# Barrier of a polar Morse bond under constant pulling force

## Statement

A Morse bond of depth $D$ and range parameter $a$ is pulled by a constant force $F>0$. Define

$$f=\frac{2F}{aD},\qquad s=\sqrt{1-f},\qquad L=\ln\frac{1+s}{1-s}.$$

For $0<f<1$ the barrier against rupture is

$$B=D\left[s-\frac f2\,L\right],\qquad B\simeq\frac23\,D\,(1-f)^{3/2}\quad (f\to1^-).$$

Convention: $B$ is the classical potential energy at the barrier top minus that at the bound minimum. Zero-point energy and entropy are not included.

## Smallest model: two atoms on a line

Premises:

- An O atom with charge $-Q$ sits at $X_1$ and a Si atom with charge $+Q$ at $X_2>X_1$. The charges do not change with distance.
- The local field $E$ is uniform and points from O to Si.
- The bond energy, including the attraction between the two charges, is $V(x)=D(1-e^{-ax})^2$ with $x=X_2-X_1-r_0$, where $r_0$ is the bond length without field.

The field energy is $-QEX_2+QEX_1=-QE(x+r_0)$. The centre of mass drops out. Up to a constant, one coordinate remains:

$$U(x)=D(1-e^{-ax})^2-Fx,\qquad F=QE.$$

The two atoms feel opposite forces of size $QE$; the pulling force in $U$ is $QE$, not $2QE$.

## Solution in closed form

Put $u=e^{-ax}$. Then $V'(x)=2aD(u-u^2)$, and $U'=0$ gives

$$u^2-u+\frac f4=0,\qquad u_\pm=\frac{1\pm s}{2}.$$

The curvature is $U''=2a^2D\,u(2u-1)$, so

$$U''(u_\pm)=\pm a^2D\,s(1\pm s).$$

Hence $u_+$ is the minimum and $u_-$ the barrier top. Their positions are $x_{\min}=-\ln(u_+)/a$ and $x_{\rm top}=-\ln(u_-)/a$, a distance

$$\Delta x=\frac1a\ln\frac{u_+}{u_-}=\frac La$$

apart. The two parts of the barrier are:

- bond energy: $D[(1-u_-)^2-(1-u_+)^2]=D\left[\left(\frac{1+s}2\right)^2-\left(\frac{1-s}2\right)^2\right]=Ds$;
- work of the pulling force: $F\Delta x=\frac{faD}{2}\cdot\frac La=\frac f2DL$.

Their difference is the stated $B$. At $f=1$ the two stationary points merge at $u=1/2$. The critical force and field are

$$F_c=\frac{aD}{2},\qquad E_c=\frac{aD}{2Q}.$$

## One case worked with fractions

Choose $s=24/25$, so $f=49/625$. The quadratic becomes $u(1-u)=f/4$, with roots $u_+=49/50$ and $u_-=1/50$.

| | minimum | barrier top |
|---|---|---|
| $ax$ | $\ln(50/49)$ | $\ln 50$ |
| $V/D$ | $(1/50)^2$ | $(49/50)^2$ |

Subtract: the bond energy rises by $\frac{24}{25}D$, the distance is $\ln(49)/a$, and the force does the work $\frac{49}{1250}D\ln49$. Therefore

$$\frac BD=\frac{24}{25}-\frac{49}{1250}\ln 49.$$

This is the general statement at $s=24/25$, obtained from the energies of the two points.

Numbers for a model of a polar Si-O bond in an oxide, with assumed parameters:

- depth $D$ = 5 eV;
- range parameter $a$ = 20 nm$^{-1}$;
- charge $Q$ = 2 elementary charges.

All values below belong to this model. The worked case then has

- local field 19.6 MV/cm;
- $B/D$ = 0.8074, so $B$ = 4.04 eV;
- $\Delta x$ = 0.195 nm.

A numerical search for the two zeros of $U'$, followed by subtraction of the energies, gives $B/D$ = 0.8074.

## Local fields in the oxide

The critical force is 50 eV/nm and the critical field 250 MV/cm. The fields below lie under it, so the bound minimum exists in each row.

| $E$ (MV/cm) | $f$ | $s$ | $\Delta x$ (nm) | $B$ (eV) | $\frac23Ds^3$ (eV) |
|---|---|---|---|---|---|
| 10 | 0.0400 | 0.980 | 0.229 | 4.44 | 3.14 |
| 20 | 0.0800 | 0.959 | 0.194 | 4.02 | 2.94 |
| 30 | 0.120 | 0.938 | 0.172 | 3.66 | 2.75 |

The last column is the critical law carried down to these fields. It lies below $B$ in each row; the next section shows why.

## Approach to the critical force

Use $f=1-s^2$ and, for $0<s<1$,

$$\frac L2=s+\frac{s^3}{3}+\frac{s^5}{5}+\dots$$

The coefficient of $s^{2k+1}$ in $B/D=s-(1-s^2)L/2$ is, for $k\ge1$,

$$\frac1{2k-1}-\frac1{2k+1}=\frac2{4k^2-1}.$$

The linear term cancels. Hence

$$\frac BD=\sum_{k=1}^{\infty}\frac{2\,s^{2k+1}}{4k^2-1}=\frac23s^3+\frac2{15}s^5+\dots$$

Since $s^3=(1-f)^{3/2}$, the first term is the stated critical law. Every further term is positive, so the critical law underestimates $B$ for all $0<f<1$. The ratio of $B$ to the critical law is $1+s^2/5+\dots$; at $s=1/10$ it is 1.0020.

$B/D$, the barrier in units of the bond depth, is plotted against the reduced force $f$ for the closed form and the critical law; in these units neither curve depends on $D$ or $a$. The curves merge as $f\to1^-$ and separate towards small force, where the closed form rises steeply to 1 while the critical law reaches only 2/3.

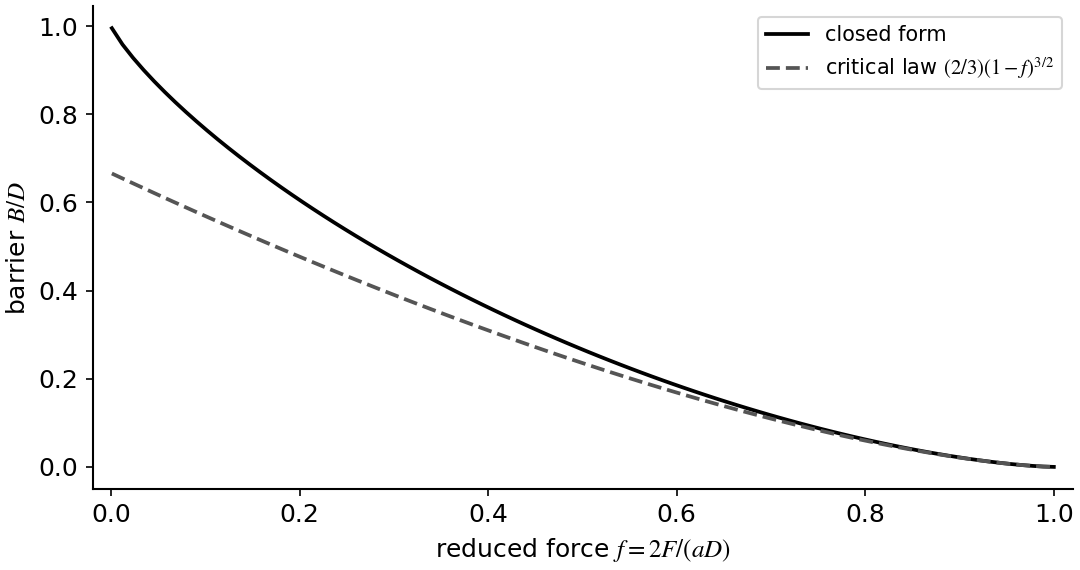

**Comparison with a general smooth bond.** Let $V'$ have a maximum $F_c$ at $x_c$, with $\kappa=-V'''(x_c)>0$ and $V$ smooth there. Put $\delta=F_c-F>0$ and $y=x-x_c$. To leading order in small $\delta$,

$$U'\simeq\delta-\frac{\kappa y^2}{2},\qquad y_\pm=\pm\sqrt{\frac{2\delta}{\kappa}},$$

$$B\simeq\int_{y_-}^{y_+}\left(\delta-\frac{\kappa y^2}{2}\right)dy=\frac43\,\delta\sqrt{\frac{2\delta}{\kappa}}.$$

The exponent $3/2$ thus follows from the quadratic maximum of the restoring force. For the Morse bond $x_c=\ln(2)/a$, $\kappa=a^3D$ and $\delta=\frac{aD}{2}(1-f)$. Insertion gives $\frac23D(1-f)^{3/2}$, in agreement with the series.

## Slope of the barrier and lifetime projection

With $dL/ds=2/(1-s^2)=2/f$ and $ds/df=-1/(2s)$,

$$\frac{dL}{df}=-\frac1{fs}.$$

The terms $\mp1/(2s)$ in the derivative of $B/D$ cancel:

$$\frac1D\frac{dB}{df}=-\frac L2,\qquad \frac{dB}{dF}=-\Delta x,\qquad \frac{dB}{dE}=-Q\,\Delta x.$$

One more derivative gives

$$\frac1D\frac{d^2B}{df^2}=\frac1{2fs}>0.$$

Two consequences:

1. **The barrier has no finite slope at zero force.** From $(1+s)(1-s)=f$ one has $L=\ln[(1+s)^2/f]$, which grows as $\ln(4/f)$ when $f\to0^+$. The barrier top moves to infinite distance.
2. **A tangent lies below the barrier curve.** $B(E)$ is strictly convex, so a linear extrapolation along a tangent gives too small a barrier at any other field.

Take a lifetime $\tau=\tau_0\exp(B/k_BT)$ for one bond, with $\tau_0$ independent of field, at 400 K. Extrapolate along the tangent from 30 MV/cm down to 10 MV/cm:

- tangent value $B_3+Q\,\Delta x_3\,(E_3-E_1)$ = 4.35 eV, where the indexes 1 and 3 denote the first and third table rows;
- barrier from the closed form: 4.44 eV;
- ratio of the closed-form lifetime to the extrapolated one: 15.5.

Within these premises the linear projection to lower field underestimates the lifetime.

## Exercise

**At what field does the barrier fall to $D/2$?**

Solve $s-\frac{1-s^2}{2}\ln\frac{1+s}{1-s}=\frac12$. Since $dB/df<0$, and $B$ runs from $D$ at $f\to0^+$ to zero at $f\to1^-$, there is one solution. It is $s$ = 0.8493, so $f$ = 0.279. The field is $E=fE_c$ = 69.7 MV/cm for the assumed parameters. This exceeds the largest field in the table, so $B>D/2$ in all its rows.